Dear colleague,

The current density at the face of a thick metal film is a fixed fraction of the bulk value,
\begin{equation}
\frac{j_{\rm surface}}{j_{\rm bulk}}=\frac{1+p}{2}\qquad(d\gg\lambda),
\label{claim}
\end{equation}
where $d$ is the thickness, $\lambda$ the bulk mean free path and $p$ the specularity, the fraction of electrons that a face reflects like a mirror. The current density returns to its bulk value within a few $\lambda$ of the face. Here is the derivation, for any thickness first and then for a thick film.

\textbf{Premises and conventions.} The film fills $0<z<d$ and is unbounded along $x$ and $y$. I use the following model.

\begin{enumerate}
\item The electrons are free and semiclassical, with mass $m$, charge $-e$ (so $e>0$) and energy $\varepsilon=mv^2/2$.
\item Scattering inside the film is described by a relaxation time $\tau(\varepsilon)$, the same at every depth and equal to that of the bulk metal.
\item The electron gas is degenerate, so that the derivative of the equilibrium occupation $f_0(\varepsilon)$ is taken as $f_0'(\varepsilon)=-\delta(\varepsilon-\varepsilon_F)$. The mean free path is $\lambda=v_F\tau(\varepsilon_F)$.
\item A steady electric field $E$ acts along $x$, there is no magnetic field, and the response is kept to first order in $E$.
\item Each face reflects a fraction $p$ of the arriving electrons specularly, with $0\le p\le1$ independent of direction. The rest leave the face with an isotropic distribution at unchanged energy.
\end{enumerate}

A steady field has no curl, and nothing in the film depends on $x$. Hence $\partial E_x/\partial z=\partial E_z/\partial x=0$, and $E$ has the same value at every depth. All variation of the current density therefore comes from the electron distribution.

\textbf{The transport equation.} Write the occupation as $f=f_0+g$, with $g$ proportional to $E$. The force on an electron is $-eE$ along $x$, so the steady Boltzmann equation reads
\begin{equation}
v_z\frac{\partial f}{\partial z}-\frac{eE}{m}\frac{\partial f}{\partial v_x}=-\frac{f-f_0}{\tau}.
\end{equation}
In the field term, $f$ may be replaced by $f_0$, because the remainder is of second order in $E$. With $\partial f_0/\partial v_x=m v_x f_0'$ this gives
\begin{equation}
v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=eE\,v_x f_0'(\varepsilon).
\label{boltz}
\end{equation}
Far from any face $g$ does not depend on $z$, and the bulk solution is
\begin{equation}
g_b=eE\tau\,v_x f_0'(\varepsilon).
\end{equation}
It is odd in $v_x$ and unchanged when $v_z$ changes sign. Both properties are used below.

In the film, set $g=g_b\,s$, where $s$ is the local response of a group of electrons relative to its bulk response. Let $\theta$ be the angle between the velocity and the $z$ axis, and let $\mu=|\cos\theta|$. At the Fermi energy $|v_z|\tau=\mu\lambda$. Call $s_+$ the function for electrons with $v_z>0$ and $s_-$ that for electrons with $v_z<0$. Dividing \eqref{boltz} by $g_b/\tau$ gives
\begin{equation}
\mu\lambda\frac{ds_+}{dz}+s_+=1,\qquad
-\mu\lambda\frac{ds_-}{dz}+s_-=1.
\end{equation}
The general solutions are
\begin{equation}
s_+=1-A\,e^{-z/(\mu\lambda)},\qquad
s_-=1-B\,e^{-(d-z)/(\mu\lambda)},
\label{general}
\end{equation}
where $A$ and $B$ may depend on $\mu$ but not on $z$.

\textbf{The faces.} Since $g$ is odd in $v_x$, the excess electrons arriving at a face at a given energy sum to zero. Number conservation then requires the diffusely reflected electrons to have the occupation $f_0$, so they contribute nothing to $g$. The specular part keeps $v_x$ and $v_y$ and reverses $v_z$, which leaves $g_b$ unchanged. The boundary conditions are therefore
\begin{equation}
s_+(0)=p\,s_-(0),\qquad s_-(d)=p\,s_+(d).
\end{equation}
With the abbreviation $q=e^{-d/(\mu\lambda)}$, insertion of \eqref{general} yields
\begin{equation}
1-A=p(1-Bq),\qquad 1-B=p(1-Aq).
\end{equation}
Subtracting the second equation from the first gives $(A-B)(1+pq)=0$. The second factor is positive, so $A=B$, and either equation then gives
\begin{equation}
A=B=\frac{1-p}{1-pq}.
\label{A}
\end{equation}
The denominator is positive because $q<1$ and $p\le1$.

\textbf{From the distribution to the current.} Counting two spin states, the current density along $x$ is
\begin{equation}
j(z)=-2e\left(\frac{m}{h}\right)^3\int v_x\,g\;d^3v .
\end{equation}
Use spherical coordinates about $z$, with $v_x=v\sin\theta\cos\varphi$ and $c=\cos\theta$. The factor $f_0'$ fixes the speed at $v_F$, so the integral over speed gives a positive constant $C$ common to film and bulk. The integral of $\cos^2\varphi$ over the azimuth gives $\pi$. What remains is
\begin{equation}
j(z)=\pi C\int_{-1}^{1}(1-c^2)\,s\,dc
=\pi C\int_0^1(1-\mu^2)\,(s_++s_-)\,d\mu .
\end{equation}
In the bulk $s_+=s_-=1$, hence $j_{\rm bulk}=4\pi C/3$. Division and use of \eqref{general} and \eqref{A} give the profile for any thickness:
\begin{equation}
\frac{j(z)}{j_{\rm bulk}}=1-\frac34\int_0^1(1-\mu^2)\,\frac{1-p}{1-pq}
\left[e^{-z/(\mu\lambda)}+e^{-(d-z)/(\mu\lambda)}\right]d\mu .
\label{profile}
\end{equation}

\textbf{The face of a thick film.} At $z=0$ the bracket equals $1+q$. I separate the part that survives at large thickness:
\begin{equation}
\frac{(1-p)(1+q)}{1-pq}=(1-p)\left[1+\frac{(1+p)\,q}{1-pq}\right].
\end{equation}
Since $\int_0^1(1-\mu^2)\,d\mu=2/3$, the first term contributes $(1-p)/2$ to the deficit, and
\begin{equation}
\frac{j(0)}{j_{\rm bulk}}=\frac{1+p}{2}-\Delta,\qquad
\Delta=\frac34(1-p^2)\int_0^1(1-\mu^2)\frac{q}{1-pq}\,d\mu .
\end{equation}
For every $\mu$ between 0 and 1 we have $q\le e^{-d/\lambda}$, and $q/(1-pq)$ increases with $q$. Therefore
\begin{equation}
0\le\Delta\le\frac{1-p^2}{2}\,\frac{e^{-d/\lambda}}{1-p\,e^{-d/\lambda}} .
\label{delta}
\end{equation}
The right-hand side vanishes as $d/\lambda\to\infty$, which proves \eqref{claim}. By symmetry the same value holds at $z=d$.

The factor has a direct reading. In the thick limit, electrons arriving at the face have $s_-(0)=1$: they come from the interior and carry the full bulk response. Those leaving have $s_+(0)=p$. The two groups have equal weight in the current integral, so the result is the mean of $1$ and $p$. Even a completely diffuse face, $p=0$, thus carries half the bulk current density.

\textbf{Recovery with depth.} Let $d\to\infty$ in \eqref{profile} at fixed $z$. Then $q\to0$, the second exponential vanishes, and the substitution $u=1/\mu$ gives
\begin{equation}
\frac{j(z)}{j_{\rm bulk}}=1-\frac34(1-p)\left[E_2\!\left(\frac z\lambda\right)-E_4\!\left(\frac z\lambda\right)\right],
\qquad E_n(x)=\int_1^\infty\frac{e^{-xu}}{u^n}\,du .
\label{thick}
\end{equation}
Because $e^{-z/(\mu\lambda)}\le e^{-z/\lambda}$ under the integral, the deficit obeys
\begin{equation}
0\le1-\frac{j(z)}{j_{\rm bulk}}\le\frac{1-p}{2}\,e^{-z/\lambda}.
\end{equation}
The prefactor is the deficit at the face. At a depth of $3\lambda$ at most a fraction $e^{-3}$ of it is left, which is less than $1/20$. This is the sense of ``within a few $\lambda$''.

The current density relative to its bulk value, $j(z)/j_{\rm bulk}$, is plotted against $z/\lambda$ from \eqref{thick}, in the limit $d\to\infty$ and for three fixed values of the specularity $p$. Each curve starts at $(1+p)/2$ and rises most steeply at the face. At a depth of $3\lambda$ all three lie close to the bulk value, although they start far apart.

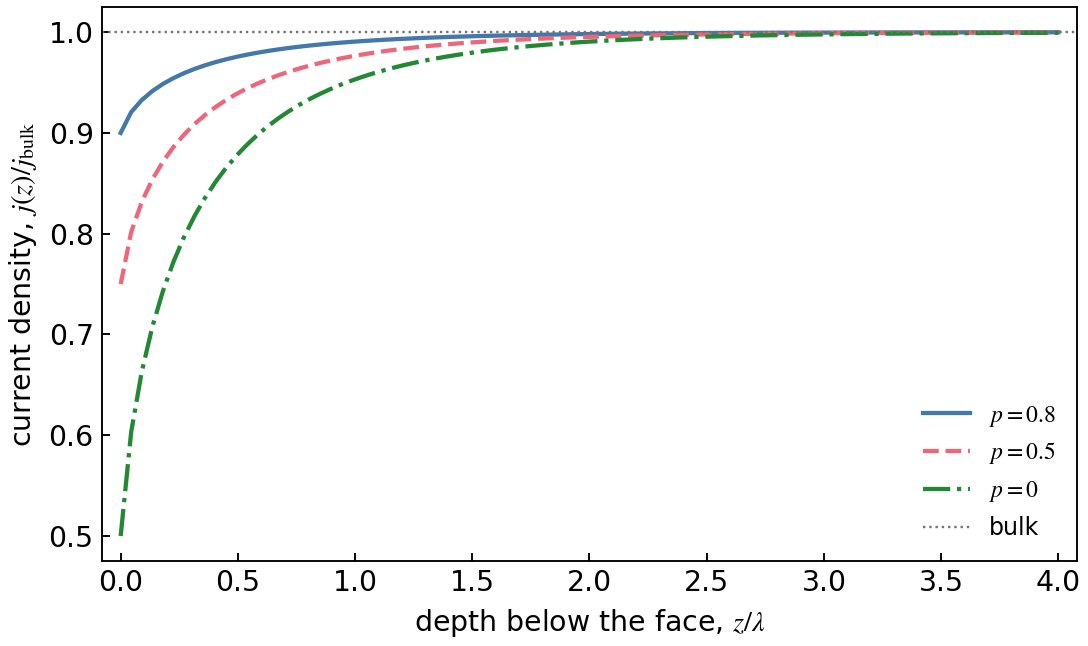

\textbf{What the whole film loses.} A resistance measurement responds to the average of $j$ over the thickness. Integrating the bracket in \eqref{profile} from $0$ to $d$ gives $2\mu\lambda(1-q)$, so
\begin{equation}
\frac{\bar j}{j_{\rm bulk}}=1-\frac{3\lambda}{2d}\int_0^1\mu(1-\mu^2)\,\frac{(1-p)(1-q)}{1-pq}\,d\mu .
\end{equation}
For $d\gg\lambda$ the terms in $q$ drop out as before. With $\int_0^1\mu(1-\mu^2)\,d\mu=1/4$ we find
\begin{equation}
\frac{\bar j}{j_{\rm bulk}}\simeq1-\frac{3(1-p)}{8}\,\frac{\lambda}{d}.
\label{average}
\end{equation}
Each face therefore removes as much current as a layer of thickness $3\lambda/8$ in which the deficit keeps its surface value $(1-p)/2$. The local deficit at the face is independent of $d$, while the average deficit falls as $1/d$. A small change in film resistance is thus compatible with a much larger change in the local current density at the face.

\textbf{Your film.} Take the silver film of thickness 600 nm at 300 K with $p=0.8$ at both faces. I represent it by the free-electron model above, with an assumed mean free path $\lambda=50$ nm at this temperature. The numbers below are results of that model, not measured properties of silver. The thickness ratio is $d/\lambda=12$.

The thick-film rule \eqref{claim} gives $j_{\rm surface}/j_{\rm bulk}=0.90000$, and the profile for finite thickness, \eqref{profile}, gives 0.90000. Evaluating \eqref{profile} at further depths yields:

\begin{center}
\begin{tabular}{ccc}
$z$ (nm) & $z/\lambda$ & $j(z)/j_{\rm bulk}$\\
\hline
0 & 0 & 0.90000\\
25 & 0.5 & 0.97579\\
50 & 1.0 & 0.99064\\
100 & 2.0 & 0.99812\\
150 & 3.0 & 0.99955\\
300 & 6.0 & 0.99998
\end{tabular}
\end{center}

The last row is the midplane. At $z=150$ nm the deficit has fallen to 0.45\,\% of its value at the face. The equivalent layer $3\lambda/8$ is 18.8 nm thick at each face, and the average \eqref{average} is $\bar j/j_{\rm bulk}=0.99375$. In this model the current density at the face is therefore 10\,\% below the bulk value, while the film as a whole carries 0.62\,\% less current than a bulk slab of the same thickness in the same field.